# Normal-incidence phonon transmission at a tungsten contact on germanium

## Problem

A tungsten contact (medium 1, $z<0$) is perfectly bonded to germanium (medium 2, $z>0$) at the plane $z=0$. Each crystal is modelled as a homogeneous, lossless, linear elastic half-space with a cube axis along $z$. Perfect bonding means that displacement and traction are continuous at $z=0$.

| Quantity | Tungsten | Germanium |
|---|---|---|
| $C_{11}$ | 522.39 GPa | 129 GPa |
| $C_{44}$ | 160.58 GPa | 67 GPa |
| mass density $\rho$ (assumed) | 19000 kg/m³ | 5300 kg/m³ |

The stiffnesses are compiled values (tungsten: Blaschke; germanium: Råsander 2015). Because the densities are assumed, the results belong to this model contact.

A longitudinal lattice wave of frequency 100 GHz and displacement amplitude $A$ = 1 pm travels in the tungsten towards the interface, along $+z$.

1. Find the fraction of its energy that enters the germanium, and the incident, transmitted and reflected energy fluxes.
2. Find the transmitted energy fraction for a transverse wave at normal incidence.
3. Find the longitudinal fraction for incidence from the germanium side.
4. Find how the longitudinal fraction responds to the assumed densities.

## Solution

### Result

For one polarisation, let $M=C_{11}$ (longitudinal) or $M=C_{44}$ (transverse). The sound speed and acoustic impedance of medium $j$ are

$$c_j=\sqrt{M_j/\rho_j},\qquad Z_j=\rho_j c_j=\sqrt{\rho_j M_j}.$$

The transmitted energy fraction is

$$\boxed{\alpha=\frac{4Z_1Z_2}{(Z_1+Z_2)^2}}$$

It is unchanged when 1 and 2 are exchanged. For the model contact it equals 0.659 for longitudinal and 0.759 for transverse waves, from either side.

### Proof

**Equation of motion.** The displacement depends on $z$ and time $t$ alone. Hooke's law for a cubic crystal with its axes along $x,y,z$ then gives the tractions on planes of constant $z$:

$$\sigma_{zz}=C_{11}\,\partial_z u_z,\qquad \sigma_{xz}=C_{44}\,\partial_z u_x,\qquad \sigma_{yz}=C_{44}\,\partial_z u_y .$$

The three components are therefore decoupled, in the bulk and at the interface, and no polarisation converts into another. Each component $u$ obeys

$$\rho\,\partial_t^2u=M\,\partial_z^2u,\qquad \sigma=M\,\partial_z u .$$

**Waves.** With angular frequency $\omega$ and $k_j=\omega/c_j$, the incident, reflected and transmitted waves are the real parts of

$$u_1=A\left[e^{i(k_1z-\omega t)}+r\,e^{-i(k_1z+\omega t)}\right],\qquad u_2=A\,s\,e^{i(k_2z-\omega t)} .$$

Here $r$ and $s$ are the displacement coefficients of reflection and transmission.

**Boundary conditions.** Since $M_jk_j=\omega Z_j$, continuity of displacement and of traction at $z=0$ gives

$$1+r=s,\qquad Z_1(1-r)=Z_2s .$$

Substituting the first equation into the second yields

$$r=\frac{Z_1-Z_2}{Z_1+Z_2},\qquad s=\frac{2Z_1}{Z_1+Z_2}.$$

**Energy flux.** The power per unit area carried towards $+z$ is $J=-\sigma\,\partial_tu$. Write the real displacement in medium 1 as $u=f+g$, with $f$ moving towards $+z$ and $g$ towards $-z$. Then $\partial_zf=-\partial_tf/c_1$ and $\partial_zg=+\partial_tg/c_1$, so that

$$J=Z_1(\partial_tf-\partial_tg)(\partial_tf+\partial_tg)=Z_1\left[(\partial_tf)^2-(\partial_tg)^2\right].$$

The cross terms cancel, and the flux is the incident part minus the reflected part. A single wave of amplitude $a$ in medium $j$ has a time-averaged flux of magnitude $\tfrac12Z_j\omega^2a^2$. The transmitted fraction is therefore

$$\alpha=\frac{Z_2s^2}{Z_1}=\frac{4Z_1Z_2}{(Z_1+Z_2)^2},$$

and the reflected fraction is $r^2=1-\alpha$. The frequency is the same on both sides, so each phonon carries $\hbar\omega$ before and after transmission. Hence $\alpha$ is also the mean fraction of phonons transmitted. $\blacksquare$

### Evaluation

**1. Longitudinal wave from the tungsten.** With 1 Pa = 1 kg/(m s²), the root of a stiffness divided by a density has the unit m/s:

- $c_1$ = √(522.39 GPa / 19000 kg/m³) = 5240 m/s
- $c_2$ = √(129 GPa / 5300 kg/m³) = 4930 m/s

Multiplication by the densities gives the impedances:

- $Z_1$ = 19000 kg/m³ × 5240 m/s = 9.96 × 10⁷ kg/(m² s)
- $Z_2$ = 5300 kg/m³ × 4930 m/s = 2.61 × 10⁷ kg/(m² s)

The units cancel in $\alpha$, which is 0.659. The displacement coefficients are $r$ = 0.584 and $s$ = 1.58.

The angular frequency is $\omega$ = 2π × 100 GHz = 6.28 × 10¹¹ s⁻¹. The fluxes follow:

- incident: $\tfrac12Z_1\omega^2A^2$ = 19.7 W/mm²
- transmitted: $\alpha$ times the incident flux = 13.0 W/mm²
- reflected: $r^2$ times the incident flux = 6.71 W/mm²

The displacement amplitude in the germanium is $sA$ = 1.58 pm. It exceeds the incident amplitude although the transmitted flux is smaller than the incident flux, because the flux also contains the impedance, which is lower in the germanium.

**2. Transverse wave.** With $M=C_{44}$, the same steps give:

| | Tungsten | Germanium |
|---|---|---|
| $c$ in m/s | 2910 | 3560 |
| $Z$ in kg/(m² s) | 5.52 × 10⁷ | 1.88 × 10⁷ |

The transmitted energy fraction is 0.759, for any polarisation direction in the interface plane. It is larger than the longitudinal fraction because the transverse impedance ratio $Z_1/Z_2$ = 2.93 is closer to 1 than the longitudinal ratio 3.81.

**3. Longitudinal wave from the germanium.** Exchanging the indices changes the displacement coefficients to

$$r'=-r,\qquad s'=\frac{2Z_2}{Z_1+Z_2}.$$

Here $s'$ = 0.416, which differs from $s$. The energy fraction is the product

$$\alpha=s\,s',$$

which is symmetric in the two media and again equals 0.659.

This symmetry secures thermal equilibrium. Let the normally travelling phonons of one polarisation on each side have the Bose–Einstein occupation $n(\omega,T)$ of that side's temperature $T$. They approach the interface with power $c\,\hbar\omega\,n\,dk/2\pi=\hbar\omega\,n\,d\omega/2\pi$ in the interval $d\omega$, from which the sound speed has cancelled. With the same $\alpha$ in both directions, the net power is proportional to $n(\omega,T_1)-n(\omega,T_2)$ and vanishes at equal temperatures.

**4. Response to the assumed densities.** With $q=Z_1/Z_2$, the result reads $\alpha=4q/(1+q)^2$, and

$$\frac{d\ln\alpha}{d\ln q}=\frac{1-q}{1+q}=-r .$$

At fixed stiffnesses $q$ is proportional to $\sqrt{\rho_1/\rho_2}$, so

$$\frac{d\ln\alpha}{d\ln(\rho_1/\rho_2)}=-\frac r2 .$$

For the longitudinal wave this is −0.292. To first order, a density ratio that is 1 percent higher lowers the transmitted fraction by 0.292 percent of its value. A common factor in both densities leaves the fraction unchanged.

The transmitted fraction peaks at 1 for equal impedances and falls off symmetrically on both sides in the plot of $\alpha$ against $q$, whose axis is logarithmic. The curve depends on no other parameter, and the vertical lines mark the model contact for incidence from the tungsten, at $q$ = 2.93 for transverse and 3.81 for longitudinal waves. Both lie on the falling side, where a larger $q$ lowers the transmission.

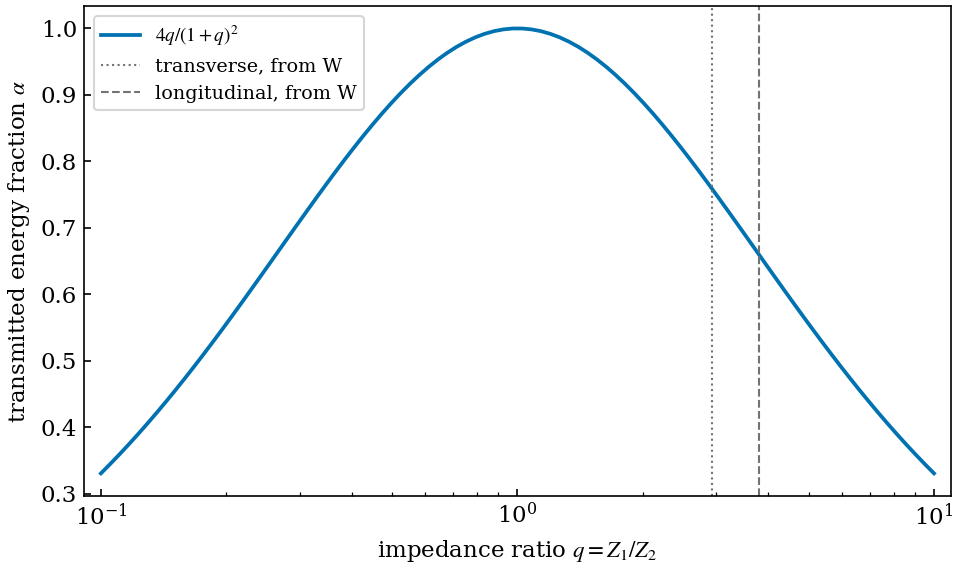

